Dear colleague,

When an atom moves in an ultrasoft or PAW calculation, the metric that normalises the orbitals moves with it. Below I derive the first-order orbital equation that results, with the matching density and potential terms, and then work through a two-site model of H2 that you can check by hand.

PREMISES AND CONVENTIONS

A prime means d/dλ at λ = 0, where λ is a real, static parameter such as an atomic displacement. The orbitals obey

(1) H|ψ_n⟩ = ε_n S|ψ_n⟩, ⟨ψ_m|S|ψ_n⟩ = δ_mn,

with H Hermitian and S Hermitian and positive definite. N orbitals hold two electrons each, and a gap separates them from the empty ones. Sums over m and n run over these occupied orbitals. All operators are smooth in λ. With projectors β_i and augmentation functions Q_ij(r),

(2) K(r) = |r⟩⟨r| + Σ_ij Q_ij(r)|β_i⟩⟨β_j|
(3) S = ∫K(r)dr = 1 + Σ_ij q_ij|β_i⟩⟨β_j|, q_ij = ∫Q_ij(r)dr
(4) n(r) = 2Σ_n⟨ψ_n|K(r)|ψ_n⟩
(5) H = T + V + Σ_ij D_ij|β_i⟩⟨β_j|, D_ij = D⁰_ij + ∫V(r)Q_ij(r)dr + G_ij.

T is the kinetic energy, V(r) the effective local potential, and D⁰_ij is constant. In PAW, G_ij = ∂G/∂ρ_ij, where G is an on-site energy that depends on λ through the occupancies ρ_ij = 2Σ_n⟨ψ_n|β_i⟩⟨β_j|ψ_n⟩. In the ultrasoft scheme G = 0.

STEP 1: THE PROJECTOR

Define

(6) P_c = 1 − Σ_m|ψ_m⟩⟨ψ_m|S, P_c† = 1 − Σ_m S|ψ_m⟩⟨ψ_m|.

Orthonormality gives P_c² = P_c and P_c|ψ_n⟩ = 0. Multiplying out gives SP_c = P_c†S, hence P_c†S|ψ_n⟩ = 0. Using (1) and its adjoint, both HP_c and P_c†H equal H − Σ_m ε_m S|ψ_m⟩⟨ψ_m|S, so HP_c = P_c†H.

STEP 2: THE STERNHEIMER EQUATION

Follow the occupied space with a smooth S-orthonormal set ψ_n(λ) that starts from the eigenstates. The operator S⁻¹H maps this space into itself, so

H|ψ_n⟩ = Σ_m S|ψ_m⟩Λ_mn, Λ_mn(0) = ε_n δ_mn.

Differentiate at λ = 0:

(H − ε_n S)|ψ_n′⟩ = −(H′ − ε_n S′)|ψ_n⟩ + Σ_m S|ψ_m⟩Λ_mn′.

Apply P_c† from the left. The last term vanishes, and on the left P_c† moves through H and S to become P_c. With |Δψ_n⟩ = P_c|ψ_n′⟩,

(7) (H − ε_n S)|Δψ_n⟩ = −P_c†(H′ − ε_n S′)|ψ_n⟩, P_c|Δψ_n⟩ = |Δψ_n⟩.

The solution is unique. The difference x of two solutions obeys Hx = ε_n Sx, and the gap places every such eigenvector in the occupied space. Then x = P_c x = 0. Degenerate occupied levels need no separate treatment.

STEP 3: THE OCCUPIED PART

Let A_mn = ⟨ψ_m|S|ψ_n′⟩. Differentiating the orthonormality condition gives

A_mn + A_nm* = −⟨ψ_m|S′|ψ_n⟩.

This fixes the Hermitian part of A. An anti-Hermitian part B changes Σ_n|ψ_n⟩⟨ψ_n| by Σ_mn(B_mn + B_nm*)|ψ_m⟩⟨ψ_n| = 0. It is a rotation among equally filled orbitals, and the rotation exp(−λB) removes it. Since 1 = P_c + Σ_m|ψ_m⟩⟨ψ_m|S, we obtain

(8) |ψ_n′⟩ = |Δψ_n⟩ − ½Σ_m|ψ_m⟩⟨ψ_m|S′|ψ_n⟩.

So (7) delivers the part outside the occupied space, and the moving metric supplies the rest.

STEP 4: DENSITY AND OCCUPANCIES

For any operator A(λ), let a = 2Σ_n⟨ψ_n|A|ψ_n⟩. Inserting (8) in the bra and in the ket produces two equal occupied terms, after exchanging m and n in one of them:

(9) a′ = 2Σ_n(⟨Δψ_n|A|ψ_n⟩ + ⟨ψ_n|A|Δψ_n⟩) − 2Σ_mn⟨ψ_n|A|ψ_m⟩⟨ψ_m|S′|ψ_n⟩ + 2Σ_n⟨ψ_n|A′|ψ_n⟩.

A = K(r) gives n′(r), with

(10) K′(r) = Σ_ij[Q_ij′(r)|β_i⟩⟨β_j| + Q_ij(r)(|β_i′⟩⟨β_j| + |β_i⟩⟨β_j′|)].

A = |β_i⟩⟨β_j| gives ρ_ij′. A = S gives ∫n′(r)dr: the first term vanishes because ⟨ψ_n|SP_c = 0, and the other two cancel. Charge is conserved.

STEP 5: THE PERTURBATION

Differentiating (5) and (3) gives

(11) H′ = V′ + Σ_ij D_ij′|β_i⟩⟨β_j| + Σ_ij D_ij(|β_i′⟩⟨β_j| + |β_i⟩⟨β_j′|)
(12) D_ij′ = ∫V′(r)Q_ij(r)dr + ∫V(r)Q_ij′(r)dr + Σ_kl(∂G_ij/∂ρ_kl)ρ_kl′
(13) S′ = Σ_ij[q_ij′|β_i⟩⟨β_j| + q_ij(|β_i′⟩⟨β_j| + |β_i⟩⟨β_j′|)].

V′(r) is the explicit change at fixed density plus ∫[δV(r)/δn(r₂)]n′(r₂)dr₂. If λ displaces the atom along direction α, its functions translate rigidly: β_i′ = −∂β_i/∂r_α, Q_ij′ = −∂Q_ij/∂r_α and q_ij′ = 0. Because V′ and D_ij′ contain n′ and ρ_ij′, equations (7) to (13) are solved together.

THE TWO-SITE MODEL OF H2

Place hydrogen 1s functions on sites A and B at z = −R/2 and +R/2, and take λ = R/a₀, with a₀ the Bohr radius. The orbital is now a vector of two real coefficients. Steps 1 to 4 used the algebra of H and S, so they hold for these 2×2 matrices, with primes acting on matrices and coefficients. The overlap is

s = (1 + λ + λ²/3)exp(−λ), s′ = −λ(1 + λ)exp(−λ)/3.

Assumed parameters are the bond length λ = 1.5, the site energy −w with w = 13 eV, the coupling −κws with κ = 1.5, and a charging energy U = 5 eV. A field ℰ = 10 V/nm along +z adds the electron energy eℰz, which is ∓eℰR/2 on A and B. Its coupling element vanishes by reflection about the midpoint.

Let Z = diag(1, −1), K_A = (S + Z)/2 and K_B = (S − Z)/2. These take the role of K(r), and K_A + K_B = S. The populations are n_A = 1 + q and n_B = 1 − q, with q = ⟨c|Z|c⟩ for the occupied vector c. Site potentials U(n_A − 1) and U(n_B − 1) add UqK_A − UqK_B = UqZ, so

H = [[−w − d, −κws], [−κws, −w + d]], d = eℰR/2 − Uq.

Put h = (κ − 1)ws and μ = ε + w. The condition det(H − εS) = 0 reads (1 − s²)μ² − 2hsμ − h² − d² = 0, so

ε = −w + (hs ∓ W)/(1 − s²), W = √(h² + (1 − s²)d²).

By the Hellmann–Feynman theorem at fixed h and s, q = −∂ε/∂d = d/W for the lower level. Solving this together with the definition of d gives q = 0.04085, with levels ε = −15.74 eV and ε_v = 4.155 eV. Electrons shift towards A.

Now stretch the bond at fixed field. Let v be the empty vector, with ⟨v|S|v⟩ = 1, and let g = ε_v − ε. Projecting (7) on v gives

Δc = −v⟨v|H′ − εS′|c⟩/g, H′ = H_x′ + Uq′Z,

where H_x′ is the change at fixed q. Write z = ⟨c|Z|v⟩, m = ⟨v|H_x′ − εS′|c⟩ and σ = ⟨c|S′|c⟩. Applying (9) to K_A, with K_A′ = S′/2, gives

q′ = 2⟨c|Z|Δc⟩ − qσ = −2z(m + Uq′z)/g − qσ,

and therefore

(14) q′ = −(2zm/g + qσ)/(1 + 2Uz²/g).

The inputs are g = 19.89 eV, z² = 2.107, zm = −0.6480 eV and σ = −0.1614. The result is

q′ = 0.034839 electrons per a₀ of stretch.

Of this, 2⟨c|Z|Δc⟩ supplies 0.02824, and the occupied part −qσ supplies 0.006595, or 18.9 per cent. Re-solving the full nonlinear model at λ ± 0.001 and taking the difference quotient gives 0.034839. Stretching this model bond in the field moves more charge to A, and the term −½Σ_m|ψ_m⟩⟨ψ_m|S′|ψ_n⟩ carries the stated share of that response.

Bond length λ is varied in the plot of q′ and its two parts, 2⟨c|Z|Δc⟩ and −qσ, with ℰ = 10 V/nm, w = 13 eV, κ = 1.5 and U = 5 eV held fixed. Both parts grow as the bond lengthens, but the occupied part grows proportionally faster, so the moving metric supplies a rising share of the response.

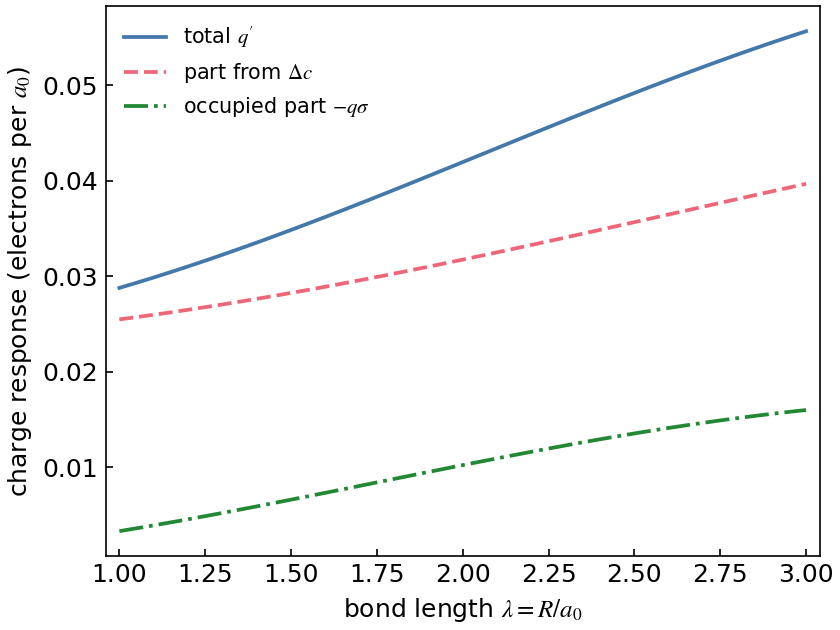

